# How deuteration changes the survival of a dissociating anion

A slow electron in an exposed phenolic resist attaches to a phenol group and forms a temporary anion. In the model treated here, the O–H bond of this anion then stretches. Two outcomes compete: the anion ejects the electron again (autodetachment), or the bond stretches far enough that the electron stays bound and the O–H bond breaks (dissociative attachment). Replacing H by D slows the stretching and gives autodetachment more time. The derivation below turns this into a law that links the two survival probabilities without requiring the shape of the potential curve or of the width.

## Premises and conventions

Let $R$ be the distance between the two separating fragments, measured along the breaking bond. Index 1 denotes the light isotope and index 2 the heavy one.

1. **One coordinate.** The H or D atom, of mass $m_i$, and the rest of the group, of mass $M$, move along one line. The rest moves as a rigid body without rotation, and no outside force acts on the pair during the passage.
2. **Common electronic functions.** Both isotopes have the same anion potential $V(R)$ and the same local width $\Gamma(R)\ge 0$. These belong to the electrons at fixed nuclear positions, so the nuclear mass does not enter them in the Born–Oppenheimer approximation.
3. **Finite detachment region.** $\Gamma$ is bounded and is zero for $R\ge R_c$. The point $R_c$ is where the anion becomes stable against electron loss.
4. **Classical outward motion.** Both isotopes start at the same $R_0<R_c$ with the same energy $E$ of relative motion, move outward, and conserve $E$. For every $R>R_0$, $E>V(R)$, so there is no later turning point.
5. **Meaning of the width.** $\Gamma$ is a full width in energy. At fixed $R$ the anion has the complex energy $V-i\Gamma/2$. Its amplitude therefore has modulus $e^{-\Gamma t/2\hbar}$, its probability is $e^{-\Gamma t/\hbar}$, and the detachment rate is $\Gamma/\hbar$.

The equal energy in premise 4 refers to the anion curve. If the neutral bond has vibrational energy $w_i$ on the same energy scale, an attaching electron of energy $\varepsilon_i$ gives $E=\varepsilon_i+w_i$. Equal $E$ therefore means $\varepsilon_2-\varepsilon_1=w_1-w_2$, which is an equal electron energy when $w_1=w_2$.

## Step 1: the mass that governs the stretching

Let $v=dR/dt$ be the relative speed. In the centre-of-mass frame the momenta of the fragments cancel, so the atom has speed $Mv/(m_i+M)$ and the rest has speed $m_iv/(m_i+M)$ in the opposite direction. The kinetic energy is

$$
\frac{m_i}{2}\left(\frac{Mv}{m_i+M}\right)^2+\frac{M}{2}\left(\frac{m_iv}{m_i+M}\right)^2
=\frac{m_iM(M+m_i)}{2(m_i+M)^2}\,v^2=\frac{\mu_i v^2}{2},
$$

with the reduced mass

$$
\mu_i=\frac{m_iM}{m_i+M}.
$$

Energy conservation, $E=\mu_iv_i^2/2+V(R)$, then gives the outward speed at each distance:

$$
v_i(R)=\sqrt{\frac{2[E-V(R)]}{\mu_i}} .
$$

## Step 2: from a decay rate to a survival probability

Let $P_i(t)$ be the probability that the electron is still attached at time $t$, with $P_i(0)=1$. By premise 5, evaluated at the current distance,

$$
\frac{dP_i}{dt}=-\frac{\Gamma(R(t))}{\hbar}P_i .
$$

Since $v_i>0$ for $R>R_0$, each distance is passed once, and $R$ can replace $t$ as the variable. The chain rule gives

$$
\frac{dP_i}{dR}=\frac{dP_i/dt}{dR/dt}=-\frac{\Gamma(R)}{\hbar v_i(R)}P_i .
$$

Dividing by $P_i$ and integrating from $R_0$ to $R_c$ yields

$$
s_i=P_i(R_c)=e^{-\Phi_i},\qquad
\Phi_i=\int_{R_0}^{R_c}\frac{\Gamma(R)}{\hbar v_i(R)}\,dR .
$$

Beyond $R_c$ the width is zero, so no more probability is lost. Premise 4 excludes a return, so $s_i$ is the probability that an anion, once formed, dissociates.

**Start at rest.** If $E=V(R_0)$, the speed vanishes at the lower limit and the integrand can diverge there. The integral still converges if $V$ is continuously differentiable and the force $f=-V'(R_0)$ is positive. In that case there is a distance $\delta>0$ such that $E-V(R)\ge f(R-R_0)/2$ for $R_0\le R\le R_0+\delta$. With $x=R-R_0$,

$$
\int_{R_0}^{R_0+\delta}\frac{dR}{\sqrt{E-V(R)}}
\le\sqrt{\frac{2}{f}}\int_0^\delta\frac{dx}{\sqrt{x}}
=2\sqrt{\frac{2\delta}{f}} .
$$

The bound is finite, and $\Gamma$ is bounded, so $\Phi_i$ is finite too.

## Step 3: separate the mass from the electronic functions

Insert the speed from Step 1 into $\Phi_i$:

$$
\Phi_i=\sqrt{\mu_i}\;C,\qquad
C=\frac{1}{\hbar}\int_{R_0}^{R_c}\frac{\Gamma(R)}{\sqrt{2[E-V(R)]}}\,dR .
$$

The factor $C$ contains $\Gamma$, $V$, $E$, $R_0$ and $R_c$. All of these are common to the two isotopes, so $C$ is common as well. Therefore

$$
\Phi_2=\sqrt{\frac{\mu_2}{\mu_1}}\;\Phi_1 .
$$

Define $q=\sqrt{\mu_2/\mu_1}$. Since $s_i=e^{-\Phi_i}$,

$$
s_2=e^{-q\Phi_1}=\left(e^{-\Phi_1}\right)^q ,
$$

and the isotope law follows:

$$
\boxed{\,s_2=s_1^{\,\sqrt{\mu_2/\mu_1}}\,}
$$

The heavy isotope passes each interval $dR$ in a time longer by the factor $q$. The time multiplies the logarithm of the survival probability, which is why the mass ratio appears in an exponent.

## Step 4: how the rest of the group enters

The reduced masses give

$$
q^2=\frac{\mu_2}{\mu_1}=\frac{m_2(m_1+M)}{m_1(m_2+M)} .
$$

For $m_2>m_1$ the numerator exceeds the denominator by $M(m_2-m_1)$, so $q>1$. Differentiation with respect to $M$ gives

$$
\frac{d(q^2)}{dM}=\frac{m_2(m_2-m_1)}{m_1(m_2+M)^2}>0 .
$$

Thus $q$ rises with the recoiling mass and approaches $\sqrt{m_2/m_1}$ as $M\to\infty$. An uncertain recoiling mass can therefore be handled by inserting its lower and upper bounds.

## Step 5: consequences for comparing two resists

**Ratio of survival probabilities.** The law gives

$$
r=\frac{s_2}{s_1}=s_1^{\,q-1}.
$$

For $0<s_1<1$ and $q>1$, this ratio is below one, and it falls as $s_1$ falls. Strong autodetachment thus makes the isotope ratio more pronounced.

**Ratio of cross sections.** Write the dissociative attachment cross section as $\sigma_i=\sigma_{c,i}s_i$, where $\sigma_{c,i}$ is the cross section for forming the anion under the stated starting conditions. Then

$$
\frac{\sigma_2}{\sigma_1}=\frac{\sigma_{c,2}}{\sigma_{c,1}}\,s_1^{\,q-1}.
$$

The cross-section ratio equals $r$ if the two capture cross sections are equal.

**Reading the survival from the ratio.** Solving for $s_1$ gives

$$
s_1=r^{1/(q-1)},\qquad
\frac{\delta s_1}{s_1}=\frac{1}{q-1}\,\frac{\delta r}{r}
$$

to first order in a small error $\delta r$. The factor $1/(q-1)$ transfers the relative error of the ratio to the inferred survival.

**Largest absolute difference.** The derivative of $s_1-s_1^q$ with respect to $s_1$ is $1-q\,s_1^{q-1}$. It decreases with $s_1$ and changes from positive to negative at

$$
s_1^*=q^{-1/(q-1)} .
$$

The difference $s_1-s_2$ is largest there, and at that point $s_2=s_1^*/q$.

## Numerical illustration: O–H against O–D in a model phenolic resist

Take atomic masses of 1.008 amu for H and 2.014 amu for D, and an assumed mass of 119 amu for the rigid phenolic side. The anion curve is assumed to fall linearly from $R_0$ to $R_c$ over an assumed distance $L=R_c-R_0$ of 0.3 Å. The fragments start at rest and have an assumed kinetic energy $T_c$ of 1.5 eV at $R_c$. The width is assumed to fall linearly to zero from an assumed initial value $\Gamma_0$ of 0.2 eV.

With $x=R-R_0$, these assumptions read

$$
E-V=T_c\frac{x}{L},\qquad \Gamma=\Gamma_0\left(1-\frac{x}{L}\right),\qquad 0\le x\le L .
$$

The time to reach $R_c$ is

$$
t_i=\int_0^L\frac{dx}{v_i}
=\sqrt{\frac{\mu_i}{2T_c}}\int_0^L\sqrt{\frac{L}{x}}\,dx
=L\sqrt{\frac{2\mu_i}{T_c}} ,
$$

because the last integral equals $2L$. The loss exponent is

$$
\Phi_i=\frac{\Gamma_0}{\hbar}\sqrt{\frac{\mu_i}{2T_c}}
\int_0^L\left(1-\frac{x}{L}\right)\sqrt{\frac{L}{x}}\,dx
=\frac{4\Gamma_0L}{3\hbar}\sqrt{\frac{\mu_i}{2T_c}} ,
$$

because the integral equals $2L-2L/3=4L/3$. Evaluation for the two bonds gives:

| Quantity | O–H | O–D |
|---|---:|---:|
| Reduced mass $\mu_i$ (amu) | 1.00 | 1.98 |
| Passage time $t_i$ (fs) | 3.53 | 4.96 |
| Loss exponent $\Phi_i$ | 0.714 | 1.01 |
| Survival probability $s_i$ | 0.490 | 0.366 |

The isotope law gives the same O–D survival directly. The mass exponent is $q$ = 1.41, and raising the O–H survival of 0.490 to this power yields 0.366. The survival ratio $r$ is 0.747. With equal capture cross sections, deuteration lowers the dissociative attachment cross section of this model by 25.3 percent.

To bound the effect of the recoiling mass on the law, keep the O–H survival fixed at 0.490. If the oxygen atom of 15.999 amu recoils alone, $q$ is 1.37 and the O–D survival is 0.375. If the phenolic side is infinitely heavy, $q$ is 1.41 and the O–D survival is 0.364. By Step 4, any recoiling mass between these two cases gives a survival between these two values.

For the assumed phenolic mass, the largest absolute isotope difference occurs at an O–H survival of 0.432. The error factor $1/(q-1)$ is 2.45, so a relative error of one percent in the survival ratio becomes, to first order, 2.45 percent in the inferred O–H survival.

The plot below shows the O–D survival given by the isotope law against the O–H survival, for a fixed phenolic mass of 119 amu, together with the line of equal survival. The vertical gap between the two curves is the absolute isotope difference $s_1-s_2$. It closes at both ends and is widest at the marked O–H survival $s_1^*$ = 0.432.

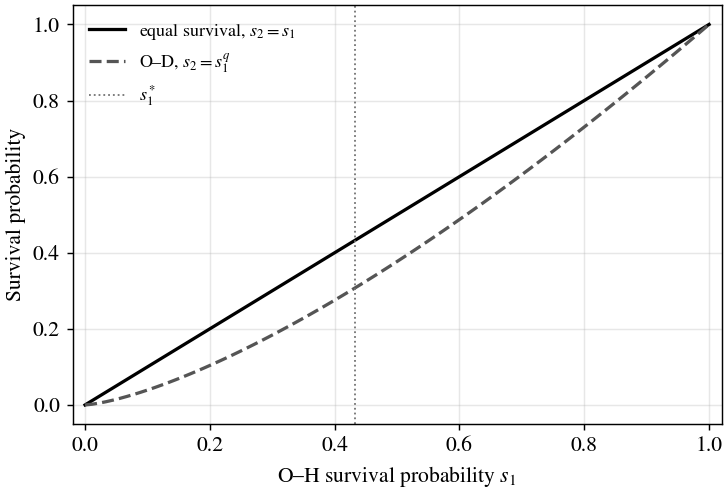

